# Isolation gaps and the number of cells crossed by an oblique track

A straight ionizing track crosses a sensitive layer of thickness $h$ at a polar angle $\theta$, measured from the layer normal, with $0\le\theta<90^\circ$. Seen from above, it is a segment of length

$$\ell = h\tan\theta .$$

The layer carries a periodic array of memory cells with pitches $a$ along $x$ and $b$ along $y$. The entry point is uniformly distributed over one period, the azimuth $\varphi$ is uniform over the full circle, and the array extends beyond the ends of every track considered. If the sensitive regions fill the grid, the mean number of cells crossed per track is

$$N_0 = 1+\frac{2h\tan\theta}{\pi}\left(\frac1a+\frac1b\right).$$

The assumption examined here is that the sensitive regions fill the grid. In a silicon-on-insulator array with isolated silicon islands, they do not.

## Where the assumption enters

In a filled grid, the entry point lies in some cell, which gives the term 1. Each cell boundary that the segment crosses then adds one new cell. A straight line meets a rectangle in a single interval, so no cell is entered twice. Passing through a corner has probability zero.

The segment has extent $\ell|\cos\varphi|$ along $x$ and $\ell|\sin\varphi|$ along $y$. With a uniform entry point, it crosses on average $\ell|\cos\varphi|/a$ boundaries of one family and $\ell|\sin\varphi|/b$ of the other. Since $\langle|\cos\varphi|\rangle=\langle|\sin\varphi|\rangle=2/\pi$, the formula for $N_0$ follows.

The filled grid is used twice:

- **In the term 1.** With gaps, the entry point can lie in isolation oxide, where it touches no island.
- **In the boundary count.** With gaps, a track can leave an island and end before it reaches the next one.

## The count with gaps

Let each cell contain one rectangular island with vertical walls and sides

$$c=a-g,\qquad d=b-g,$$

where $g$ is the width of the oxide gap between neighboring islands and $0\le g<\min(a,b)$. A cell now counts as crossed when the track passes through its island. Tracks that miss every island stay in the average and contribute zero.

**Step 1: one island, fixed azimuth.** Consider all entry points from which the segment touches a given island. They form the region swept out when the island is shifted backward along the track direction by every distance from 0 to $\ell$.

To find the area of this region, slice it with lines parallel to the track. A line that cuts the island in a chord of length $s$ cuts the swept region in a length $s+\ell$. Integrating $s$ across the slices gives the island area $cd$. Integrating $\ell$ gives $\ell$ times the width of the island perpendicular to the track, which is $c|\sin\varphi|+d|\cos\varphi|$. Hence

$$S(\varphi)=cd+\ell\left(d|\cos\varphi|+c|\sin\varphi|\right).$$

**Step 2: all islands.** The other islands have the same swept region, displaced by whole periods. The parts of all these regions that fall within one period add up to the area $S$. The mean number of islands touched is therefore $S(\varphi)/(ab)$, even when a track spans several cells.

**Step 3: average over azimuth.** With the two averages $2/\pi$,

$$N=\frac{1}{ab}\left[cd+\frac{2\ell}{\pi}(c+d)\right].$$

For $c=a$ and $d=b$ this returns $N_0$.

## The first correction

Inserting $c=a-g$ and $d=b-g$ and sorting by powers of $g$ gives

$$N=N_0-g\left[\frac1a+\frac1b+\frac{4\ell}{\pi ab}\right]+\frac{g^2}{ab}.$$

The term linear in $g$ is the first correction. It has two parts:

- $-g(1/a+1/b)$ comes from the lost island area. It is present at normal incidence too.
- $-4\ell g/(\pi ab)$ comes from the reduced island width that the track sees. It grows in proportion to $\tan\theta$.

The series ends with the quadratic term, which does not depend on the angle.

## Size in a thin-film array

Take an active layer of 50 nm and a track at 80°. The projected length is $\ell=$ 284 nm. For the model array, assume pitches $a=$ 500 nm and $b=$ 1000 nm, and a gap $g=$ 100 nm.

| Contribution to the mean count | Value |
|---|---|
| Filled grid, $N_0$ | 1.54 |
| Lost area, $-g(1/a+1/b)$ | −0.300 |
| Reduced width, $-4\ell g/(\pi ab)$ | −0.0722 |
| First correction, sum of the two | −0.372 |
| Quadratic term, $g^2/(ab)$ | 0.0200 |
| Full count with gaps, $N$ | 1.19 |

In this model, the first correction lowers the filled-grid count by 24.1%.

## How the correction depends on angle

The size of the first correction grows with $\ell$, but its size relative to $N_0$ falls. Call this relative loss $\rho$:

$$\rho(\ell)=\frac{g(a+b)+4g\ell/\pi}{ab+2\ell(a+b)/\pi}.$$

For $g>0$ its derivative is

$$\frac{d\rho}{d\ell}=-\frac{2g\,(a^2+b^2)}{\pi\left[ab+2\ell(a+b)/\pi\right]^2}<0 .$$

The relative loss starts at $g(1/a+1/b)$ for normal incidence and tends to $2g/(a+b)$ as $\ell\to\infty$. For the model array, these limits are 30% and 13.3%.

This matters when a tilted exposure is compared with one at normal incidence. For equal numbers of tracks entering the array surface, the ratio of the mean counts is

$$\frac{N(\theta)}{N(0)}=1+\frac{2h\tan\theta}{\pi}\left(\frac1c+\frac1d\right).$$

This has the form of the filled-grid formula, with the island sides in place of the pitches. Because $c<a$ and $d<b$ when there is a gap, the pitches give too small an increase with tilt. In the model array, the ratio is 1.65, while the filled-grid formula gives 1.54.

Gaps therefore lower the count per track but raise its relative increase with tilt. To estimate the count per track, use $N$ with both pitches and island sides. To scale a mean count from normal incidence to an oblique angle, use the ratio with the island sides.

The count with gaps stays below the filled-grid curve at every angle shown, while its ratio to normal incidence climbs above that curve as the track tilts. The curves show $N$, $N_0$ and $N(\theta)/N(0)$ against the polar angle for the model array, with $h=$ 50 nm, $a=$ 500 nm, $b=$ 1000 nm and $g=$ 100 nm held fixed. Since $N_0=1$ at normal incidence, the filled-grid curve serves as both a count and a ratio.

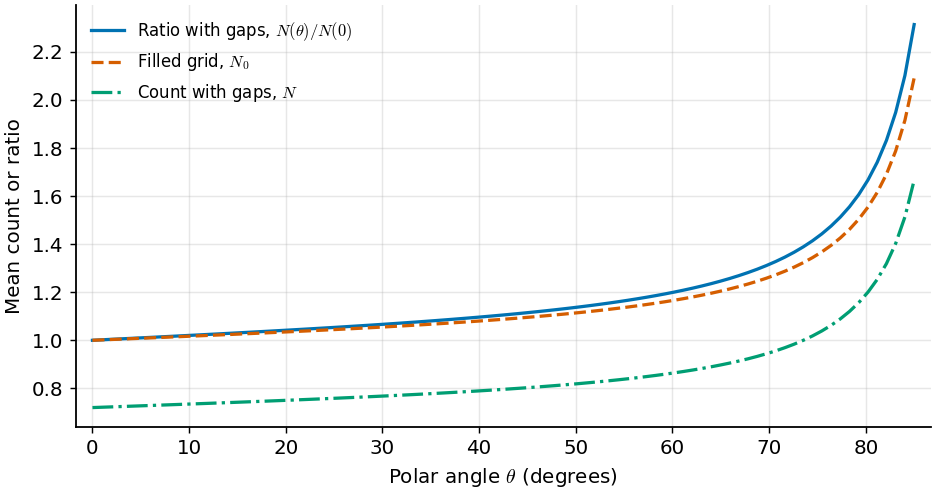

